Appendix: Two-mode model of the sidelobe limit for an attenuated contact-hole mask

A.1 Premises and conventions

A round hole of diameter d and amplitude transmission 1 lies in a background of amplitude transmission −t, with 0 ≤ t < 1. The minus sign is the 180° phase shift. All lengths are at wafer scale. The mask is thin and is lit by a coherent plane wave on axis. The imaging is scalar and in focus, with a circular pupil of numerical aperture NA that transmits every wave inside it with factor 1.

The mask is the sum of a uniform part −t and a clear hole of amplitude 1 + t in an opaque surround. The uniform part passes the centre of the pupil unchanged. If A(r) is the image amplitude of a clear hole of amplitude 1, the total field is therefore

E(r) = −t + (1 + t) A(r).

Let K = 2π NA/λ, v = Kr and κ = Kd/2. The image of a point is the pupil integral

p(r) = (1/2π) ∫₀ᴷ k J₀(kr) dk = K J₁(Kr)/(2πr).

In the small-hole model the hole acts as a point source weighted by its area πd²/4. This gives

A = h f(v), f(v) = 2J₁(v)/v, h = κ²/4.

Since f(0) = 1, h is the peak amplitude of the clear part. The image now contains two modes, the constant 1 and the Airy function f:

E = c₀ + c₁ f(v), c₀ = −t, c₁ = (1 + t)h.

A.2 The brightest point outside the central spot

The slope is f′ = −2J₂(v)/v, so f falls from 1 until the first positive zero of J₂, at v₁ = 5.136. There f = −s, with s = 0.1323.

No later point has a larger |f|. The Airy function obeys f″ + 3f′/v + f = 0, and hence

d(f² + f′²)/dv = −6f′²/v ≤ 0.

At v₁ the sum f² + f′² equals s², so |f| ≤ s for every v ≥ v₁.

Let the central amplitude P = (1 + t)h − t be positive. The field then falls through zero at the edge of the central spot and reaches −S at v₁, where

S = t + (1 + t)hs.

Beyond v₁ the triangle inequality gives |E| ≤ t + (1 + t)hs = S. The brightest sidelobe therefore has intensity S², and the centre has intensity P².

A.3 Closed solution

The requirement S²/P² ≤ q², with q > 0 and P > 0, is equivalent to S ≤ qP:

t + (1 + t)hs ≤ q[(1 + t)h − t].

Collecting the terms in t on the left gives t(1 + q) ≤ (1 + t)h(q − s), or

t/(1 + t) ≤ h(q − s)/(1 + q).

This is the sidelobe limit, with s = 0.132 from the Airy function. Its right side is smaller than h, so the inequality itself ensures P > 0. For q < s the right side is negative and no t ≥ 0 satisfies it. For q ≥ s the largest permitted background amplitude is

t_max = h(q − s)/[1 + q − h(q − s)].

A.4 Numbers

Take an F₂ laser with λ = 157 nm, NA = 0.85, d = 70 nm and q² = 0.25. Then κ = 1.19 and h = 0.354. The model gives t_max = 0.0951, which is a background intensity transmission t_max² of 0.905 %.

At this limit the central amplitude is P = 0.293 and the sidelobe amplitude is S = 0.146. Their intensity ratio is 0.250, as required.

A trial background with intensity transmission 0.06 has t = 0.245. In the same model its ratio S²/P² is 2.39, so the sidelobe is brighter than the centre of the hole.

The sidelobe requirement S²/P² ≤ q² of A.3 is illustrated by the two-mode intensity E²/P², plotted against v = Kr for t = t_max and for the trial background, with λ = 157 nm, NA = 0.85 and d = 70 nm held fixed. Both curves fall to zero at the edge of the central spot and have their brightest sidelobe at v₁. At the limit this sidelobe just touches q² = 0.25, while for the trial background it rises above the central intensity.

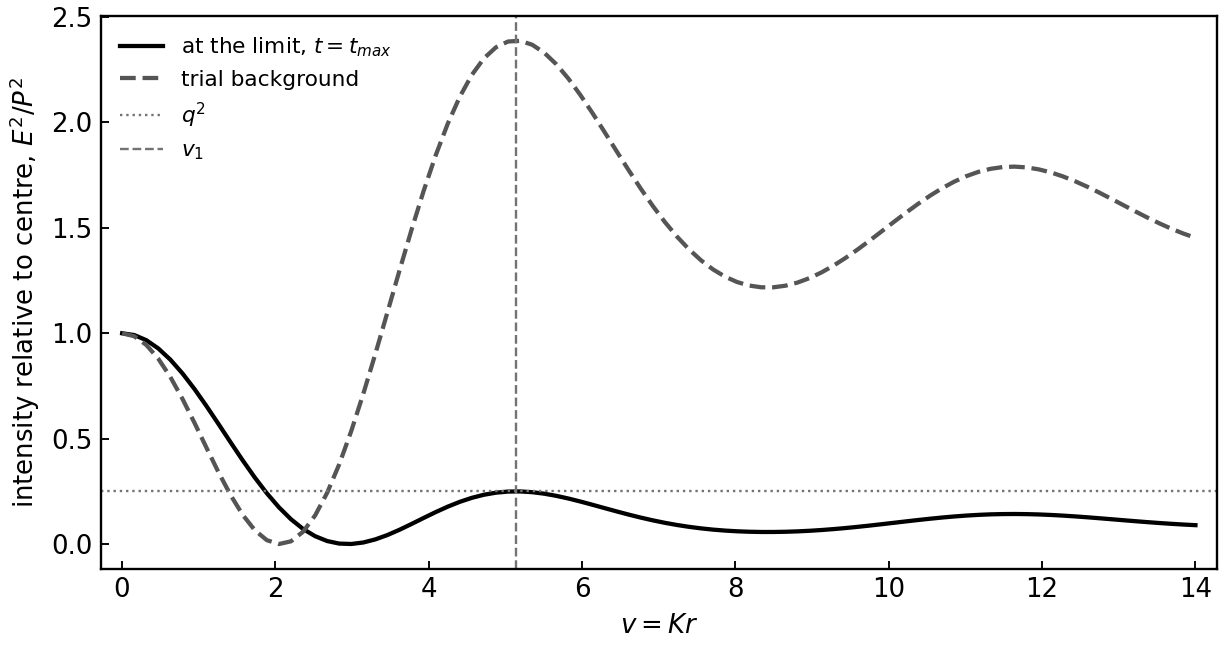

A.5 Comparison with a hole of finite size

Without the point-source step, the spectrum of the round hole gives

A(v) = κ ∫₀¹ J₁(κρ) J₀(vρ) dρ.

On axis this integrates to h = 1 − J₀(κ), which tends to κ²/4 as κ → 0. Let the first minimum of A be −s_κ h. The algebra of A.3 uses the field at the centre and at the minimum, so for the first sidelobe the limit keeps its form:

t/(1 + t) ≤ h(q − s_κ)/(1 + q).

For the hole of A.4 the three levels of description give:

(a) Two-mode model, h = κ²/4 and Airy depth s: h = 0.354, depth 0.132, t_max = 0.0951.

(b) Mixed version with the on-axis value h = 1 − J₀(κ) and Airy depth s: h = 0.324, depth 0.132, t_max = 0.0863.

(c) Finite hole, with both quantities from A(v): h = 0.324, depth 0.120, t_max = 0.0894.

The two-mode model lies 6.4 % above the finite-hole limit, because it overestimates h. Inserting the on-axis h while keeping the Airy depth gives a value 3.4 % below that limit, because the first minimum of the finite hole is shallower than s. For this hole, version (b) therefore satisfies the first-sidelobe requirement with a margin, while version (a) exceeds it.